\section*{The Kohn--Sham response function of H$_2$ in a minimal basis}

\subsection*{Problem}

I fix two protons on the $z$ axis at $\mathbf R_A=+(R/2)\hat{\mathbf z}$ and $\mathbf R_B=-(R/2)\hat{\mathbf z}$, with $R=1.4\,a_0$, and add two nonrelativistic electrons in a singlet. The electron has mass $m$ and charge $-e$, and every potential below is a potential energy of one electron. I write $\kappa=e^2/(4\pi\varepsilon_0)$. In terms of the bohr, $a_0=0.05292$ nm, and the hartree, $E_h=27.21$ eV, this is $\kappa=E_ha_0$, and $\hbar^2/m=E_ha_0^2$.

My minimal basis has one normalized Gaussian on each proton,
\begin{equation}
g_X(\mathbf r)=\left(\frac{2\beta}{\pi}\right)^{3/4}e^{-\beta|\mathbf r-\mathbf R_X|^2},\qquad X=A,B,
\end{equation}
with the assumed exponent $\beta=0.4\,a_0^{-2}$. For two electrons in one spatial orbital the exchange energy is minus half the Hartree energy. I keep this exchange and omit correlation, so that the Kohn--Sham potential of my model, for static and time-dependent densities $n$ alike, is
\begin{equation}
v_s(\mathbf r,t)=v_{\rm ext}(\mathbf r,t)+\frac{\kappa}{2}\int\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|}\,d^3r' .
\label{eq:vs}
\end{equation}
All numerical results belong to this model. The probe is a uniform electric field $\mathcal E\cos\omega t$ along $+z$, with $\mathcal E=1$ V/nm and $\hbar\omega=8$ eV. I set myself four tasks.

\begin{enumerate}
\item[(a)] Derive the spectral form of the Kohn--Sham response function $\chi_s(\mathbf r,\mathbf r',\omega)$ and reduce it for a closed shell with real orbitals.
\item[(b)] Find the orbitals and the Kohn--Sham gap of the model.
\item[(c)] Evaluate $\chi_s$ at the nuclei and the Kohn--Sham polarizability along the bond, at zero frequency and at $\omega$. Find the density change at nucleus $A$ and the dipole when the probe is the whole change of $v_s$.
\item[(d)] Insert $\chi_s$ into the Dyson equation and find the pole and the polarizability when the probe is the change of $v_{\rm ext}$.
\end{enumerate}

\subsection*{(a) The spectral form}

I start from orthonormal ground-state orbitals $\phi_k$ with energies $\epsilon_k$ and fixed occupations $f_k$, equal to 0 or 1 for each spin $\sigma$. The spin label on these quantities is suppressed. In a finite basis I project the Kohn--Sham equation on the span of the basis functions, and orbital sums run over the eigenfunctions in that span.

I switch on a real, spin-independent change of the Kohn--Sham potential from $t=-\infty$:
\begin{equation}
\delta v_s(\mathbf r,t)=v(\mathbf r)\,e^{-\mathrm i\tilde\omega t}+v^*(\mathbf r)\,e^{\mathrm i\tilde\omega^*t},
\qquad \tilde\omega=\omega+\mathrm i\eta,\quad \eta>0 .
\end{equation}
To first order the density change has the form $\delta n=n_1(\mathbf r)e^{-\mathrm i\tilde\omega t}+\text{c.c.}$, and I define $\chi_s$ by
\begin{equation}
n_1(\mathbf r)=\int\chi_s(\mathbf r,\mathbf r',\omega)\,v(\mathbf r')\,d^3r' ,
\label{eq:def}
\end{equation}
with $\eta\to0^+$ taken at the end. The unit of $\chi_s$ is therefore $E_h^{-1}a_0^{-6}$.

I write the orbital that starts as $\phi_k$ in the form
\begin{equation}
\psi_k(\mathbf r,t)=e^{-\mathrm i\epsilon_kt/\hbar}\Big[\phi_k(\mathbf r)+\sum_jc_{jk}(t)\,\phi_j(\mathbf r)\Big].
\end{equation}
I insert it into the time-dependent Kohn--Sham equation, project on $\phi_j$ and drop the products of $c_{jk}$ with $\delta v_s$, which are of second order. With $v_{jk}=\int\phi_j^*v\,\phi_k\,d^3r$ this leaves
\begin{equation}
\mathrm i\hbar\,\dot c_{jk}=(\epsilon_j-\epsilon_k)\,c_{jk}+v_{jk}\,e^{-\mathrm i\tilde\omega t}+v_{kj}^*\,e^{\mathrm i\tilde\omega^*t}.
\end{equation}
Both driving terms carry the factor $e^{\eta t}$, and the solution that vanishes at $t=-\infty$ is
\begin{equation}
c_{jk}(t)=\frac{v_{jk}\,e^{-\mathrm i\tilde\omega t}}{\hbar\tilde\omega-(\epsilon_j-\epsilon_k)}
-\frac{v_{kj}^*\,e^{\mathrm i\tilde\omega^*t}}{\hbar\tilde\omega^*+(\epsilon_j-\epsilon_k)} .
\label{eq:c}
\end{equation}
The first-order density is $\delta n=\sum_\sigma\sum_{jk}f_k\,(\phi_k^*\phi_j\,c_{jk}+\text{c.c.})$. Its $e^{-\mathrm i\tilde\omega t}$ part collects the first term of Eq.~\eqref{eq:c} and the complex conjugate of the second:
\begin{equation}
n_1=\sum_\sigma\sum_{jk}f_k\left[\frac{\phi_k^*\phi_j\,v_{jk}}{\hbar\tilde\omega-(\epsilon_j-\epsilon_k)}
-\frac{\phi_k\phi_j^*\,v_{kj}}{\hbar\tilde\omega+(\epsilon_j-\epsilon_k)}\right].
\end{equation}
Exchanging the names $j$ and $k$ in the second term turns it into the first with $-f_j$ in place of $f_k$. I write out $v_{jk}$, compare with Eq.~\eqref{eq:def} and obtain the spectral form
\begin{equation}
\chi_s(\mathbf r,\mathbf r',\omega)=\sum_\sigma\sum_{jk}(f_k-f_j)\,
\frac{\phi_k^*(\mathbf r)\phi_j(\mathbf r)\,\phi_j^*(\mathbf r')\phi_k(\mathbf r')}{\hbar\omega-(\epsilon_j-\epsilon_k)+\mathrm i\hbar\eta}.
\label{eq:spectral}
\end{equation}
Its poles lie in the lower half of the $\omega$ plane, as causality requires.

For two occupied orbitals $f_k-f_j=0$: the density change from mixing $\phi_j$ into $\phi_k$ cancels that from mixing $\phi_k$ into $\phi_j$. The factor also vanishes for two empty orbitals. Each remaining pair, an occupied orbital $i$ and an empty orbital $a$, appears twice, as $(k,j)=(i,a)$ with factor $+1$ and as $(k,j)=(a,i)$ with factor $-1$.

Now I take a closed shell with the same real orbitals for both spins and define
\begin{equation}
\Phi_{ia}(\mathbf r)=\phi_i(\mathbf r)\phi_a(\mathbf r),\qquad \Delta_{ia}=\epsilon_a-\epsilon_i>0 .
\end{equation}
The two appearances of a pair then share the numerator $\Phi_{ia}(\mathbf r)\Phi_{ia}(\mathbf r')$, and the spin sum gives a factor 2:
\begin{equation}
\begin{aligned}
\chi_s(\mathbf r,\mathbf r',\omega)&=2\sum_{ia}\Phi_{ia}(\mathbf r)\Phi_{ia}(\mathbf r')
\left[\frac1{\hbar\tilde\omega-\Delta_{ia}}-\frac1{\hbar\tilde\omega+\Delta_{ia}}\right]\\
&=\sum_{ia}\frac{4\Delta_{ia}\,\Phi_{ia}(\mathbf r)\Phi_{ia}(\mathbf r')}{(\hbar\tilde\omega)^2-\Delta_{ia}^2}.
\end{aligned}
\label{eq:closed}
\end{equation}
Here $i$ and $a$ label spatial orbitals. When $\hbar|\omega|$ differs from every $\Delta_{ia}$, the limit $\eta\to0^+$ replaces $\tilde\omega$ by $\omega$. Orthogonality gives $\int\Phi_{ia}\,d^3r=0$, so the response conserves the electron number, and a spatially constant $v$ induces no density.

\subsection*{(b) Orbitals and gap}

For an inversion-symmetric density the Kohn--Sham Hamiltonian commutes with inversion. Its eigenfunctions in my basis are then the even and odd combinations
\begin{equation}
\phi_g=\frac{g_A+g_B}{\sqrt{2(1+S)}},\qquad \phi_u=\frac{g_A-g_B}{\sqrt{2(1-S)}},
\end{equation}
where $S$ is the overlap of $g_A$ and $g_B$. The density $n=2\phi_g^2$ is itself symmetric, so these orbitals are self-consistent.

Let $\rho_X=(2\beta/\pi)^{3/2}e^{-2\beta|\mathbf r-\mathbf R_X|^2}$ be a cloud of unit integral centered at $X$, and let $M$ be the bond midpoint. Completing the square gives
\begin{equation}
g_A^2=\rho_A,\qquad g_B^2=\rho_B,\qquad g_Ag_B=S\rho_M,\qquad S=e^{-\beta R^2/2}=0.6757.
\end{equation}
The three orbital products follow:
\begin{equation}
\phi_{g,u}^2=\frac{\rho_A+\rho_B\pm2S\rho_M}{2(1\pm S)},\qquad
\Phi\equiv\phi_g\phi_u=\frac{\rho_A-\rho_B}{2\sqrt{1-S^2}},
\label{eq:products}
\end{equation}
with the upper sign for $g$.

By Gauss's law, the Coulomb energy of one cloud with a like point charge at distance $s$ from its center is $U(s)$ below. The convolution of two clouds is a Gaussian of exponent $\beta$, so two clouds with centers $s$ apart have the energy $W(s)$:
\begin{equation}
U(s)=\kappa\,\frac{\operatorname{erf}(\sqrt{2\beta}\,s)}{s},\qquad
W(s)=\kappa\,\frac{\operatorname{erf}(\sqrt{\beta}\,s)}{s}.
\end{equation}
Their limits at $s=0$ are $2\kappa\sqrt{2\beta/\pi}$ and $2\kappa\sqrt{\beta/\pi}$. I need three distances:
\begin{equation}
\begin{array}{c|ccc}
s & 0 & R/2 & R\\ \hline
U(s)/E_h & 1.0093 & 0.8915 & 0.6596\\
W(s)/E_h & 0.7136 & 0.6696 & 0.5639
\end{array}
\end{equation}

For the kinetic energy I use $\nabla g_X=-2\beta(\mathbf r-\mathbf R_X)g_X$ and the mean square radius $3/(4\beta)$ of a cloud, which give
\begin{equation}
T_{AB}=\frac{\hbar^2}{2m}\int\nabla g_A\cdot\nabla g_B\,d^3r=\frac{\hbar^2\beta}{2m}\,(3-\beta R^2)\,S=0.2995\,E_h .
\end{equation}
Setting $R=0$ in this formula gives $T_{AA}=3\hbar^2\beta/(2m)=0.6000\,E_h$. With the attraction of both protons, the one-electron matrix elements are
\begin{equation}
\begin{aligned}
h_{AA}&=T_{AA}-U(0)-U(R)=-1.0688\,E_h,\\
h_{AB}&=T_{AB}-2S\,U(R/2)=-0.9054\,E_h,\\
h_g&=\frac{h_{AA}+h_{AB}}{1+S}=-1.1781\,E_h,\\
h_u&=\frac{h_{AA}-h_{AB}}{1-S}=-0.5041\,E_h .
\end{aligned}
\end{equation}
With $n=2\phi_g^2$, the second term of Eq.~\eqref{eq:vs} is the Coulomb potential of the distribution $\phi_g^2$. Both orbitals feel this same local potential, and Eq.~\eqref{eq:products} gives its expectation values in $\phi_g$ and $\phi_u$:
\begin{equation}
\begin{aligned}
J_{gg}&=\frac{(1+2S^2)W(0)+W(R)+4S\,W(R/2)}{2(1+S)^2}=0.6658\,E_h,\\
J_{gu}&=\frac{(1-2S^2)W(0)+W(R)}{2(1-S^2)}=0.5759\,E_h .
\end{aligned}
\end{equation}
The orbital energies are $\epsilon_g=h_g+J_{gg}=-0.5123\,E_h$ and $\epsilon_u=h_u+J_{gu}=0.0718\,E_h$, and the gap is
\begin{equation}
\Delta=\epsilon_u-\epsilon_g=0.5841\,E_h=15.90\ \text{eV}.
\end{equation}
It is positive, so the orbital that I occupied is the lower one.

\subsection*{(c) Response at the nuclei and polarizability}

With one occupied and one empty orbital, Eq.~\eqref{eq:closed} has a single term:
\begin{equation}
\chi_s(\mathbf r,\mathbf r',\omega)=\lambda(\omega)\,\Phi(\mathbf r)\Phi(\mathbf r'),\qquad
\lambda(\omega)=\frac{4\Delta}{(\hbar\omega)^2-\Delta^2}.
\label{eq:single}
\end{equation}
I have set $\eta=0$ because the probe energy, $\hbar\omega=0.2940\,E_h$, lies below $\Delta$. The two values that I need are
\begin{equation}
\lambda(0)=-6.848\,E_h^{-1},\qquad \lambda(\omega)=-9.171\,E_h^{-1}.
\end{equation}
By Eq.~\eqref{eq:single}, any induced density in this basis is a multiple of $\Phi$, which moves charge from one atom to the other and vanishes on the midplane. Since $e^{-2\beta R^2}=S^4$, its values at the nuclei are
\begin{equation}
\Phi(\mathbf R_A)=-\Phi(\mathbf R_B)=\left(\frac{2\beta}{\pi}\right)^{3/2}\frac{1-S^4}{2\sqrt{1-S^2}}=0.06899\,a_0^{-3}.
\end{equation}
Hence
\begin{equation}
\begin{aligned}
\chi_s(\mathbf R_A,\mathbf R_A,0)&=-0.0326\,E_h^{-1}a_0^{-6},\\
\chi_s(\mathbf R_A,\mathbf R_A,\omega)&=-0.0436\,E_h^{-1}a_0^{-6},
\end{aligned}
\end{equation}
and $\chi_s(\mathbf R_B,\mathbf R_A,\omega)=-\chi_s(\mathbf R_A,\mathbf R_A,\omega)$. At both frequencies, raising the potential near $A$ lowers the density at $A$ and raises it at $B$ by the same amount.

The probe adds the potential energy $e\mathcal Ez\cos\omega t$, which corresponds to $v=e\mathcal Ez/2$. The clouds $\rho_A$ and $\rho_B$ have their centroids at $z=\pm R/2$, so the required matrix element is
\begin{equation}
d=\int z\,\Phi\,d^3r=\frac{R}{2\sqrt{1-S^2}}=0.9496\,a_0 .
\end{equation}
The coupling energy is $e\mathcal Ed=50.2$ meV. By Eq.~\eqref{eq:c}, the largest modulus of the mixing coefficient $c_{ug}$ during a cycle is $e\mathcal Ed\,\Delta/[\Delta^2-(\hbar\omega)^2]=0.00423$, so the parameter of my first-order expansion is below $1/100$. The induced density is
\begin{equation}
\delta n(\mathbf r,t)=\lambda(\omega)\,e\mathcal Ed\,\Phi(\mathbf r)\cos\omega t,\qquad
\delta n(\mathbf R_A,t)=-7.88\ \text{nm}^{-3}\,\cos\omega t .
\end{equation}
The negative sign at $A$ means that the electrons are displaced against the field. I define the Kohn--Sham polarizability through the dipole, $-e\int z\,\delta n\,d^3r=\alpha_s\mathcal E\cos\omega t$, and find
\begin{equation}
\alpha_s(\omega)=-e^2d^2\lambda(\omega)=\frac{4e^2d^2\Delta}{\Delta^2-(\hbar\omega)^2}.
\label{eq:alphas}
\end{equation}
Division by $4\pi\varepsilon_0$ replaces $e^2$ by $\kappa$, and the units combine to $E_ha_0\cdot a_0^2\cdot E_h^{-1}=a_0^3$:
\begin{equation}
\frac{\alpha_s(0)}{4\pi\varepsilon_0}=6.17\,a_0^3,\qquad
\frac{\alpha_s(\omega)}{4\pi\varepsilon_0}=8.27\,a_0^3 .
\end{equation}
The dipole amplitude is $\alpha_s(\omega)\mathcal E=0.0161\,ea_0$. Because $\Phi$ is even in $x$ and in $y$, a uniform field perpendicular to the bond induces no first-order density in this basis.

I check the factor 4 by diagonalizing the static problem. In the basis $\phi_g,\phi_u$ the field adds the off-diagonal element $e\mathcal Ed$, while the diagonal elements of $z$ vanish by parity. The lower eigenvalue is
\begin{equation}
\epsilon_-=\frac{\epsilon_g+\epsilon_u}{2}-\sqrt{\frac{\Delta^2}{4}+(e\mathcal Ed)^2}
=\epsilon_g-\frac{(e\mathcal Ed)^2}{\Delta}+O(\mathcal E^4).
\end{equation}
Equating the second-order shift of two electrons to $-\alpha_s(0)\mathcal E^2/2$ gives $\alpha_s(0)=4e^2d^2/\Delta$, in agreement with Eq.~\eqref{eq:alphas}.

\subsection*{(d) The Dyson equation}

When the probe is the change of $v_{\rm ext}$, with amplitude $v_1(\mathbf r)$, the induced density contributes to $\delta v_s$ as well. Differentiating Eq.~\eqref{eq:vs} with respect to the density gives the frequency-independent Hartree-exchange kernel $f_{\rm Hx}=\kappa/(2|\mathbf r-\mathbf r'|)$. With products standing for spatial integrals, $v=v_1+f_{\rm Hx}n_1$. I define the full response by $n_1=\chi v_1$, and Eq.~\eqref{eq:def} becomes the Dyson equation
\begin{equation}
\chi=\chi_s+\chi_s\,f_{\rm Hx}\,\chi .
\end{equation}
Because $\chi_s$ has the product form of Eq.~\eqref{eq:single}, the solution is $\chi=\Lambda(\omega)\Phi(\mathbf r)\Phi(\mathbf r')$, and the kernel enters through one number. From Eq.~\eqref{eq:products},
\begin{equation}
K=\kappa\iint\frac{\Phi(\mathbf r)\Phi(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'
=\frac{W(0)-W(R)}{2(1-S^2)}=0.1378\,E_h .
\end{equation}
The Dyson equation reduces to $\Lambda=\lambda+\lambda(K/2)\Lambda$, whose solution is
\begin{equation}
\Lambda(\omega)=\frac{\lambda}{1-\lambda K/2}=\frac{4\Delta}{(\hbar\omega)^2-(\hbar\Omega)^2},\qquad
(\hbar\Omega)^2=\Delta^2+2\Delta K .
\end{equation}
The numerator is that of $\chi_s$, and the pole has moved up from $\Delta$ to
\begin{equation}
\hbar\Omega=0.7086\,E_h=19.28\ \text{eV}.
\end{equation}
Replacing $\lambda$ by $\Lambda$ in Eq.~\eqref{eq:alphas} gives the polarizability $\alpha=-e^2d^2\Lambda$, with the values
\begin{equation}
\frac{\alpha(0)}{4\pi\varepsilon_0}=4.20\,a_0^3,\qquad
\frac{\alpha(\omega)}{4\pi\varepsilon_0}=5.07\,a_0^3 .
\end{equation}
The dipole amplitude is now $\alpha(\omega)\mathcal E=0.00986\,ea_0$. Since $K>0$ and $\lambda<0$ below the gap, the potential of the induced density opposes the probe, and it reduces the Kohn--Sham response of the model by the factor $1/(1-\lambda K/2)$, which is 0.680 at zero frequency and 0.613 at $\hbar\omega=8$ eV.

How does one number, $K$, both weaken the response below the gap and move its pole? I plot the inverse polarizabilities $4\pi\varepsilon_0/\alpha_s$ and $4\pi\varepsilon_0/\alpha$ against $\hbar\omega$ at fixed $R=1.4\,a_0$ and $\beta=0.4\,a_0^{-2}$, so that each pole appears as a zero crossing. The kernel lifts the Kohn--Sham parabola by the constant $K/(2\kappa d^2)=0.0764\,a_0^{-3}$, which lowers the polarizability below the gap and shifts the crossing from $\Delta=15.90$ eV to $\hbar\Omega=19.28$ eV.

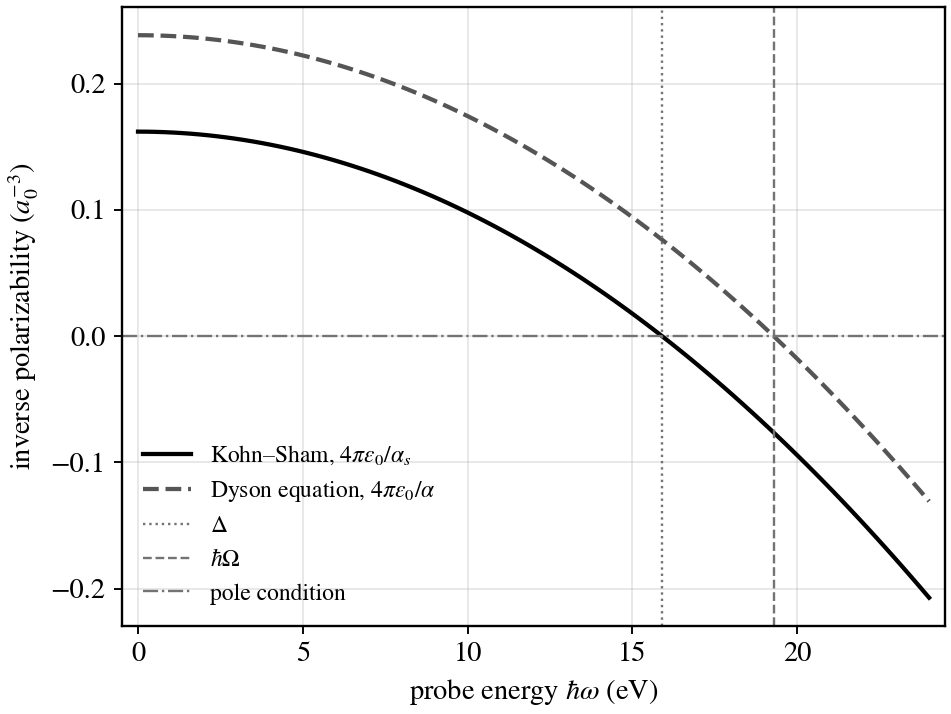

